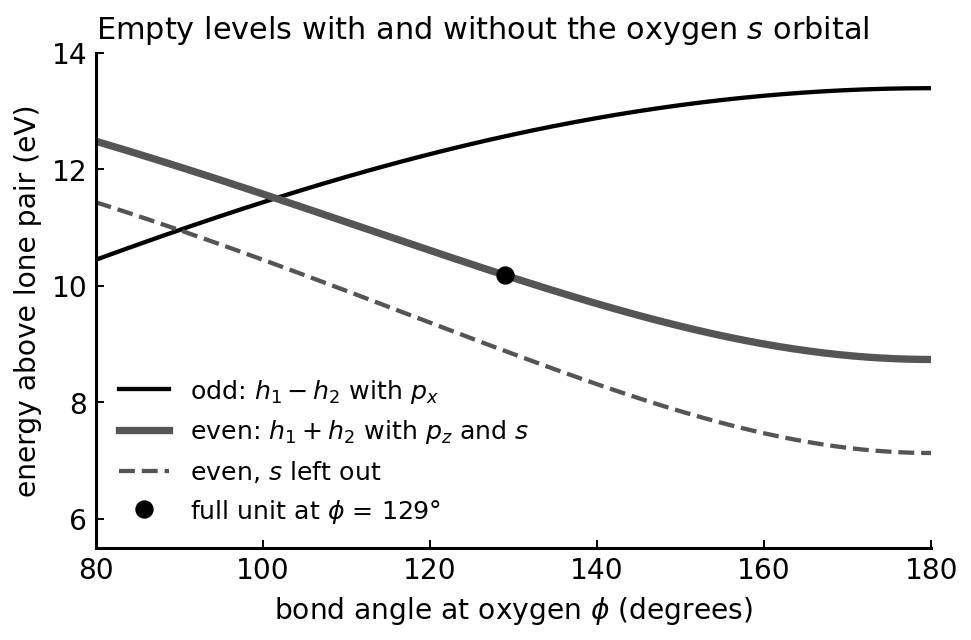

**Prediction: halve the depth of the oxygen $s$ level below oxygen $p$, from $D = 18.18$ to $9.09$ eV, and keep everything else. Only the thick grey curve and its dot will move. They rise, and the crossing of the two solid curves shifts about 5° to the right.**

The figure comes from a tight-binding model of one cation–oxygen–cation unit, with a hybrid $h_1$ or $h_2$ on each cation pointing at the oxygen. Exchange symmetry splits the matrix into blocks. Oxygen $s$ is even, so the thin black curve cannot respond to $D$. The dashed curve has no $s$ orbital and also stays put. It is already the limit $D \to \infty$ of the thick one.

Start at the right edge, where the even hybrid no longer couples to $p_z$. The vertical gap between the thick and dashed curves is then the push from $s$ alone:

$$\Delta = \frac{2V_s^2}{E+D},$$

with $E$ the thick curve's height and $V_s = -4.65$ eV the hybrid–$s$ coupling. Read $\Delta$ off the figure before going on. Halving $D$ does not double it, because the denominator runs from $s$ to the empty level, not to $p$. Solving with the new $D$ gives $E \approx 9.46$ eV and $\Delta \approx 2.3$ eV.

At the left edge the thick curve rises less, by about 0.4 eV against 0.7 eV on the right, so it becomes flatter overall. Two things hold it back. The empty even level starts higher there, at 12.5 eV against 8.7 eV, so $E+D$ is larger and halving $D$ shrinks it by a smaller fraction. The state also carries more $p_z$ and less of the hybrid through which $s$ acts.

Now take the crossing. Setting the odd and even energies equal gives

$$-\cos\phi = \left(\frac{V_s}{V_p}\right)^2\frac{E}{E+D},$$

where $V_p = 6.48$ eV is the hybrid–$p$ coupling along the bond and the squared ratio is 0.515. Without $s$ the right side vanishes, which puts the dashed crossing at exactly 90°, where $p_x$ and $p_z$ couple equally. With $s$ present, the odd state needs a wider angle, and thus more $p_x$ coupling, to keep up. For $D = 9.09$ eV the two solid curves should meet at $\phi \approx 107°$ and $E \approx 11.7$ eV.

That crossing is also the summit of the lowest empty level, which follows the black curve on its left and the thick grey one on its right. The changed setting therefore widens the range of angles over which the lowest empty state is odd.

The two settings leave different marks. The level depth $D$ moves the thick curve alone. Scaling $V_s$ and $V_p$ together, as a change of bond length does here, would bend all three curves yet leave the dashed crossing at 90°.

Timing: a run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
